\section*{Size of a Pekeris shell basis}

A Hylleraas-type wavefunction for a two-electron atom is an exponential times a polynomial in three distances. A Pekeris shell basis keeps every term of that polynomial whose total degree is at most $W$. We count these terms with and without exchange symmetry, prove that the count is the dimension of the variational space, and convert an energy error proportional to $W^{-p}$ into a law in the number of basis functions.

\subsection*{Premises and conventions}

We use atomic units. The nucleus has charge $Z>0$ and is fixed at the origin. The electrons are at $\mathbf r_1$ and $\mathbf r_2$, and $r_{12}=|\mathbf r_1-\mathbf r_2|$. The nonrelativistic Hamiltonian is
\begin{equation}
\hat H=-\frac12\nabla_1^2-\frac12\nabla_2^2-\frac{Z}{r_1}-\frac{Z}{r_2}+\frac{1}{r_{12}} .
\label{eq:ham}
\end{equation}
A state of total orbital angular momentum $L=0$ is unchanged by a common rotation of both position vectors. Two pairs of vectors with the same $r_1$, $r_2$ and $r_{12}$ are related by such a rotation, so the spatial wavefunction is a function of these three distances. The Hylleraas coordinates are
\begin{equation}
s=r_1+r_2,\qquad t=r_1-r_2,\qquad u=r_{12}.
\label{eq:stu}
\end{equation}
The triangle inequalities restrict them to $|t|\le u\le s$. Conversely, each point of the open region $|t|<u<s$ gives three positive lengths $r_1=(s+t)/2$, $r_2=(s-t)/2$ and $r_{12}=u$ that form a triangle, so each such point is a configuration of the atom.

The count rests on three premises.
\begin{enumerate}
\item The basis functions are
\begin{equation}
\phi_{\nu ijk}=e^{-\zeta_\nu s}\,s^i t^j u^k ,
\label{eq:basis}
\end{equation}
with non-negative integers $i$, $j$, $k$. The functions that share one exponent $\zeta_\nu$ form a \emph{sector}, and $\nu=1,\dots,m$. A single basis has $m=1$ and a triple basis has $m=3$.
\item The exponents are positive, distinct and independent of $W$. We order them as $0<\zeta_1<\dots<\zeta_m$.
\item Every sector is truncated by the same condition,
\begin{equation}
i+j+k\le W ,
\label{eq:cut}
\end{equation}
where $W$ is a non-negative integer.
\end{enumerate}
The terms with $i+j+k=w$ form \emph{shell} $w$, so the basis of order $W$ consists of shells $0$ to $W$. We write $T(W)$ for the number of all terms in one sector, $N(W)$ for the number of those with even $j$, and $\mathcal N(W)=mN(W)$ for the even-$j$ total over all sectors. The symbol $\lfloor y\rfloor$ is the largest integer not exceeding $y$, and $f\sim g$ means $f/g\to1$ as $W\to\infty$.

\subsection*{The terms are linearly independent}

A count of index triples gives the dimension of a space if no basis function is a combination of the others. Suppose that a combination of the functions \eqref{eq:basis} vanishes. Collecting the terms of each sector into a polynomial $P_\nu$ gives
\begin{equation}
\sum_{\nu=1}^{m}e^{-\zeta_\nu s}P_\nu(s,t,u)=0
\qquad\text{for } |t|<u<s .
\label{eq:dep}
\end{equation}
Fix $t$ and $u$ with $|t|<u$, multiply by $e^{\zeta_1 s}$, and solve for the first polynomial:
\begin{equation}
P_1(s,t,u)=-\sum_{\nu=2}^{m}e^{-(\zeta_\nu-\zeta_1)s}P_\nu(s,t,u).
\end{equation}
Each difference $\zeta_\nu-\zeta_1$ is positive by premise 2, so the right side tends to zero as $s\to\infty$. For $m=1$ it is zero from the start. A polynomial in $s$ that tends to zero at infinity is the zero polynomial. Hence $P_1$ vanishes for every $s$ and every pair with $|t|<u$. These points form an open set in three dimensions, and a polynomial that vanishes on an open set has all its coefficients equal to zero.

The first sector therefore drops out of \eqref{eq:dep}. The same argument then removes the second sector, and so on up to the last. All coefficients vanish, which proves the independence.

\subsection*{Exchange symmetry selects the parity of $j$}

Exchanging the electrons leaves $s$ and $u$ unchanged and reverses the sign of $t$. It therefore multiplies $\phi_{\nu ijk}$ by $(-1)^j$. By the Pauli principle the product of the spatial and spin functions changes sign under exchange. The singlet spin function is antisymmetric, so a singlet needs a symmetric spatial function. The triplet spin functions are symmetric, so a triplet needs an antisymmetric one.

Subtract from any combination of the functions \eqref{eq:basis} its exchanged copy. The result is twice the odd-$j$ part of the combination. For a symmetric function this result is zero, and linear independence then forces each odd-$j$ coefficient to vanish. The symmetric subspace is thus spanned by the terms with even $j$, and its dimension is $\mathcal N(W)$. Adding the exchanged copy shows in the same way that the terms with odd $j$ span the antisymmetric subspace.

\subsection*{Counting all terms}

Let $D(n)$ be the number of pairs of non-negative integers $(i,k)$ with $i+k\le n$. For a given $i$ the index $k$ runs from $0$ to $n-i$ and takes $n-i+1$ values. Summing this arithmetic series gives
\begin{equation}
D(n)=\sum_{i=0}^{n}(n-i+1)=\frac{(n+1)(n+2)}{2}.
\label{eq:D}
\end{equation}
For a given $j$, condition \eqref{eq:cut} reads $i+k\le W-j$, so there are $D(W-j)$ terms with that power of $t$. As $j$ runs from $0$ to $W$, the number $n=W-j$ runs over the same range, and $T(W)$ is the sum of $D(n)$ from $n=0$ to $W$. To do the sum, write each term as a difference:
\begin{equation}
D(n)=\frac{(n+1)(n+2)(n+3)}{6}-\frac{n(n+1)(n+2)}{6}.
\end{equation}
This holds because the two products share the factor $(n+1)(n+2)$ and their remaining factors differ by $3$. In the sum all intermediate products cancel, and the subtracted product is zero at $n=0$. What remains is
\begin{equation}
T(W)=\sum_{n=0}^{W}D(n)=\frac{(W+1)(W+2)(W+3)}{6}.
\label{eq:T}
\end{equation}

\subsection*{Counting the terms with even $j$}

For $j=0,2,4,\dots$ the argument $W-j$ falls in steps of two:
\begin{equation}
N(W)=D(W)+D(W-2)+D(W-4)+\cdots .
\label{eq:Nsum}
\end{equation}
The sum ends with $D(0)$ when $W$ is even and with $D(1)$ when $W$ is odd, so we treat the two parities separately. From \eqref{eq:D}, $4D(l)=(l+1)(2l+4)$, and therefore
\begin{align}
D(2l)&=(l+1)(2l+1)=4D(l)-3(l+1),\label{eq:Deven}\\
D(2l+1)&=(l+1)(2l+3)=4D(l)-(l+1).\label{eq:Dodd}
\end{align}
Both right sides can be summed from $l=0$ to $M$ with results already at hand: the sum of $D(l)$ is $T(M)$, and the sum of $l+1$ is $D(M)$.

For $W=2M$, equations \eqref{eq:Nsum} and \eqref{eq:Deven} give
\begin{equation}
N(2M)=4T(M)-3D(M)=\frac{(M+1)(M+2)(4M+3)}{6},
\end{equation}
where the last factor is $4(M+3)-9$. For $W=2M+1$, equations \eqref{eq:Nsum} and \eqref{eq:Dodd} give
\begin{equation}
N(2M+1)=4T(M)-D(M)=\frac{(M+1)(M+2)(4M+9)}{6},
\end{equation}
where the last factor is $4(M+3)-3$. Substituting $M=W/2$ in the first result and $M=(W-1)/2$ in the second, we obtain
\begin{equation}
N(W)=
\begin{cases}
(W+2)(W+4)(2W+3)/24, & W \text{ even},\\[2pt]
(W+1)(W+3)(2W+7)/24, & W \text{ odd}.
\end{cases}
\label{eq:cases}
\end{equation}

To merge the two cases, expand the numerators:
\begin{align}
(W+2)(W+4)(2W+3)&=2W^3+15W^2+34W+24,\label{eq:expeven}\\
(W+1)(W+3)(2W+7)&=2W^3+15W^2+34W+21.\label{eq:expodd}
\end{align}
They differ by the constant $3$. The even-$W$ expression, evaluated at an odd $W$, therefore exceeds the integer $N(W)$ by $3/24=1/8$. Taking the integer part removes this excess at odd $W$ and changes nothing at even $W$. For every $W\ge0$, then,
\begin{equation}
\boxed{\,N(W)=\left\lfloor\frac{(W+2)(W+4)(2W+3)}{24}\right\rfloor .}
\label{eq:N}
\end{equation}

The triplet count follows without a new sum. An odd power can be written $j=j'+1$ with $j'$ even and non-negative, and \eqref{eq:cut} becomes $i+j'+k\le W-1$. There are thus $N(W-1)$ terms with odd $j$, with the convention $N(-1)=0$. Each term has either even or odd $j$, so
\begin{equation}
N(W)+N(W-1)=T(W).
\label{eq:split}
\end{equation}

\subsection*{Growth with the order}

Put $x=W+5/2$. The even-$W$ expression in \eqref{eq:cases} becomes
\begin{equation}
\frac{(x-\frac12)(x+\frac32)(x-1)}{12}=\frac{x^3}{12}-\frac{7x}{48}+\frac1{16},
\end{equation}
which has no quadratic term. Subtracting $1/8$ at odd $W$ reverses the sign of the constant, so for both parities
\begin{equation}
N(W)=\frac{x^3}{12}-\frac{7x}{48}+\frac{(-1)^W}{16}.
\label{eq:shift}
\end{equation}
The right side is zero at $W=-1$, in agreement with our convention.

The number of even-$j$ terms in shell $W$ is $g(W)=N(W)-N(W-1)$. We insert \eqref{eq:shift} and use $x^3-(x-1)^3=3(x-\frac12)^2+\frac14$ with $x-\frac12=W+2$. This gives
\begin{equation}
g(W)=\frac{(W+2)^2}{4}-\frac{1-(-1)^W}{8}=\left\lfloor\frac{(W+2)^2}{4}\right\rfloor .
\label{eq:g}
\end{equation}
The last step holds because $g(W)$ is an integer and the subtracted term is $0$ or $1/4$. Equations \eqref{eq:T}, \eqref{eq:N} and \eqref{eq:g} give the following counts for one sector.

\begin{center}
\begin{tabular}{l|rrrrrrrr}
$W$ & 0 & 1 & 2 & 3 & 4 & 5 & 6 & 21\\
\hline
$T(W)$ & 1 & 4 & 10 & 20 & 35 & 56 & 84 & 2024\\
$N(W)$ & 1 & 3 & 7 & 13 & 22 & 34 & 50 & 1078\\
$g(W)$ & 1 & 2 & 4 & 6 & 9 & 12 & 16 & 132
\end{tabular}
\end{center}

Two cubes bound the count. From \eqref{eq:shift}, $12N-x^3\le-\frac74x+\frac34$, which is negative because $x\ge5/2$. From the smaller numerator \eqref{eq:expodd}, $12N-(W+2)^3\ge\frac32W^2+5W+\frac52$, which is positive. For every $W\ge0$ we therefore have
\begin{equation}
(W+2)^3<12\,N(W)<\left(W+\tfrac52\right)^3 .
\label{eq:bounds}
\end{equation}
Dividing by $W^3$ and letting $W\to\infty$ squeezes $12N/W^3$ to $1$. Thus
\begin{equation}
N(W)\sim\frac{W^3}{12},\qquad \mathcal N(W)\sim\frac{mW^3}{12}.
\label{eq:lead}
\end{equation}
Since $T(W)\sim W^3/6$, the singlet terms make up half of all terms in this limit.

\subsection*{Other coordinates and unequal exponents}

An invertible linear change of variables maps the polynomials of degree at most $W$ onto themselves, because neither the substitution nor its inverse can raise the degree. Equation \eqref{eq:stu} is such a change. So is the passage to the perimetric coordinates, which we normalise as
\begin{equation}
q_1=u+t,\qquad q_2=u-t,\qquad q_3=s-u ,
\end{equation}
with inverse $u=(q_1+q_2)/2$, $t=(q_1-q_2)/2$ and $s=q_3+(q_1+q_2)/2$. Truncation by total degree in $(s,t,u)$, in $(r_1,r_2,r_{12})$ or in $(q_1,q_2,q_3)$ thus gives the same space of functions.

In the last two sets, exchange swaps the first two variables. The symmetric polynomials then have the basis $(r_1^ar_2^b+r_1^br_2^a)\,r_{12}^c$, or its counterpart in the $q$ variables, with $0\le a\le b$, $c\ge0$ and $a+b+c\le W$. The assignment $i=b-a$, $j=2a$, $k=c$ maps these triples one to one onto the even-$j$ triples and preserves the total degree. Their number is again $N(W)$.

The reduction from $T$ to $N$ uses the symmetry of the exponential in premise 1. To see this, replace it by $e^{-\alpha r_1-\beta r_2}=e^{-\zeta s-\eta t}$ with $\alpha>\beta>0$, so that $\zeta=(\alpha+\beta)/2$ and $\eta=(\alpha-\beta)/2>0$. Symmetrising its product with a polynomial $P$ gives
\begin{equation}
e^{-\zeta s}\left[e^{-\eta t}P(s,t,u)+e^{\eta t}P(s,-t,u)\right].
\end{equation}
If the bracket vanishes in the region $|t|<u<s$, it vanishes for all real $s$, $t$, $u$, by the identity theorem for analytic functions. Multiplying it by $e^{-\eta t}$ and letting $t\to\infty$ then shows that $P=0$. Such a sector therefore holds $T(W)$ independent singlet functions. From here on we return to premise 1, for which the number is $N(W)$.

\subsection*{From an error in $W$ to an error in $\mathcal N$}

Each function \eqref{eq:basis} and its first derivatives are bounded by a polynomial in $s$ times $e^{-\zeta_\nu s}$, and the Coulomb singularities of \eqref{eq:ham} are integrable in three dimensions. All overlap and energy integrals are therefore finite, with the kinetic energy taken as an integral over squared gradients. Let $E(W)$ be the minimum of the Rayleigh quotient of $\hat H$ in the singlet space of order $W$.

By premises 2 and 3 this space is contained in the space of order $W+1$, so $E(W+1)\le E(W)$. The electron repulsion is positive, and each of the two hydrogen-like operators in \eqref{eq:ham} is bounded below by $-Z^2/2$, so $E(W)\ge-Z^2$. A non-increasing sequence that is bounded below has a limit, which we call $E_\infty$. The truncation error is
\begin{equation}
\varepsilon(W)=E(W)-E_\infty\ge0 .
\end{equation}

We now add a fourth premise: for the chosen $Z$, $m$ and exponents there are constants $A>0$ and $p>0$ such that
\begin{equation}
\varepsilon(W)\sim A\,W^{-p}.
\label{eq:law}
\end{equation}
To eliminate $W$, use $N=\mathcal N/m$ and write, for $W\ge1$, the identity
\begin{equation}
W^{-p}=\left(\frac{m}{12}\right)^{p/3}\mathcal N^{-p/3}\,\rho(W),
\qquad
\rho(W)=\left(\frac{12N(W)}{W^3}\right)^{p/3}.
\label{eq:rho}
\end{equation}
Dividing \eqref{eq:bounds} by $W^3$ and raising it to the positive power $p/3$ gives
\begin{equation}
\left(1+\frac2W\right)^{p}<\rho(W)<\left(1+\frac{5}{2W}\right)^{p}.
\label{eq:rhobounds}
\end{equation}
Both bounds tend to $1$, so $\rho\to1$. Under the four premises we conclude that
\begin{equation}
\boxed{\,\varepsilon\sim A\left(\frac{m}{12}\right)^{p/3}\mathcal N^{-p/3}.}
\label{eq:result}
\end{equation}
An error that falls as $W^{-p}$ thus falls as the power $-p/3$ of the basis size. The divisor $3$ is the degree of the counting polynomial, which comes from the three indices $i$, $j$, $k$. At given $A$ and $p$, the number of sectors and the exchange symmetry enter through the prefactor.

\subsection*{Slope and extrapolation at finite order}

For statements at finite $W$ we strengthen \eqref{eq:law} to the \emph{pure power model}, in which $\varepsilon(W)=AW^{-p}$ holds as an equality at the orders considered. Between orders $W-1$ and $W$, with $W\ge2$, the graph of $\ln\varepsilon$ against $\ln\mathcal N$ then has slope $-\sigma$, where
\begin{equation}
\sigma(W)=p\,\frac{\ln[W/(W-1)]}{\ln[N(W)/N(W-1)]}.
\label{eq:slope}
\end{equation}
The constants $A$ and $m$ have cancelled. The logarithm in the numerator behaves as $1/W$ at large $W$. The one in the denominator equals $\ln[1+g(W)/N(W-1)]$, and by \eqref{eq:g} and \eqref{eq:lead} it behaves as $(W^2/4)/(W^3/12)=3/W$. Hence $\sigma\to p/3$, in agreement with \eqref{eq:result}.

In the same model the energy gained from the last shell is
\begin{equation}
\Delta=E(W-1)-E(W)=\varepsilon(W)\left[\left(\frac{W}{W-1}\right)^{p}-1\right].
\end{equation}
Solving for the remaining error gives the extrapolation
\begin{equation}
E_\infty=E(W)-\varepsilon(W),\qquad
\varepsilon(W)=\frac{\Delta}{[W/(W-1)]^{p}-1}.
\label{eq:extraW}
\end{equation}
If the limiting law \eqref{eq:result} is treated as an equality instead, the same two steps give the estimate
\begin{equation}
\tilde\varepsilon(W)=\frac{\Delta}{[N(W)/N(W-1)]^{p/3}-1}.
\label{eq:extraN}
\end{equation}
Both denominators behave as $p/W$ at large $W$, so $\tilde\varepsilon/\varepsilon\to1$.

\subsection*{Numerical illustration: a triple basis for H$^-$}

Take the singlet $L=0$ space of H$^-$, with $Z=1$, $m=3$ sectors and $W=15$. The three exponents are any distinct positive numbers, since their values do not enter the count.

By \eqref{eq:T}, one sector has $T=816$ terms. Equation \eqref{eq:N} gives
\begin{equation}
N(15)=\lfloor 444.125\rfloor=444
\end{equation}
terms with even $j$. By \eqref{eq:split}, the other 372 terms have odd $j$, and this is also the even-$j$ count at $W=14$. The triple basis therefore contains
\begin{equation}
\mathcal N=3\times 444=1332
\end{equation}
linearly independent singlet functions. The last shell supplies $g=72$ functions per sector, or 216 in all. The bounds \eqref{eq:bounds} place $\mathcal N$ between 1228.25 and 1339.84, whereas the leading term $mW^3/12$ gives 843.75.

For the error we use the pure power model with the assumed exponent $p=6$. The remaining numbers are properties of this model. The limiting law \eqref{eq:result} has the exponent $p/3=2$, while \eqref{eq:slope} gives the larger local value $\sigma=2.34$. At this order the error exceeds the right side of \eqref{eq:result} by the factor $\rho=2.49$, which lies between the bounds 2.12 and 2.52 of \eqref{eq:rhobounds}.

The model error lies above the limiting law at every order and falls more steeply, so the gap closes, but slowly. The figure shows $\varepsilon/A$ against $\mathcal N$ on logarithmic axes for $m=3$ and $p=6$, with one point for each order from $W=2$ to $W=40$ and the law \eqref{eq:result} as a straight line. The ratio of the points to the line is $\rho$, which drops from 110 at $W=2$ to 2.49 at the marked order $W=15$ and is still 1.44 at the last point.

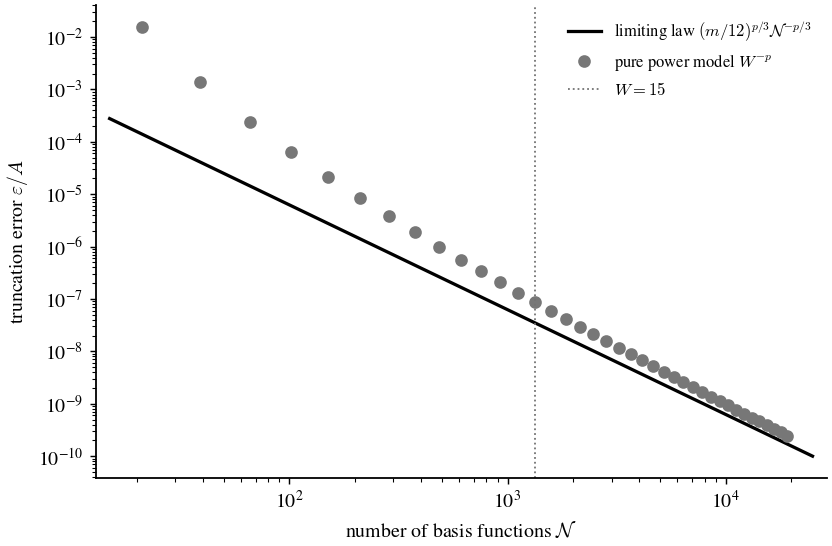

Raising the order to $W=21$ enlarges the basis to 3234 functions, a factor of 2.43. The model error falls by a factor of 7.53, compared with 5.89 from the limiting law in $\mathcal N$.

Finally, extrapolate from the orders 14 and 15. Equation \eqref{eq:extraW} gives the remaining error $\varepsilon=1.95\,\Delta$, and \eqref{eq:extraN} gives $\tilde\varepsilon=2.36\,\Delta$. Extrapolating the model energies with the limiting law in $\mathcal N$ therefore gives an energy below $E_\infty$, by 20.8 percent of the truncation error of the 1332-function basis.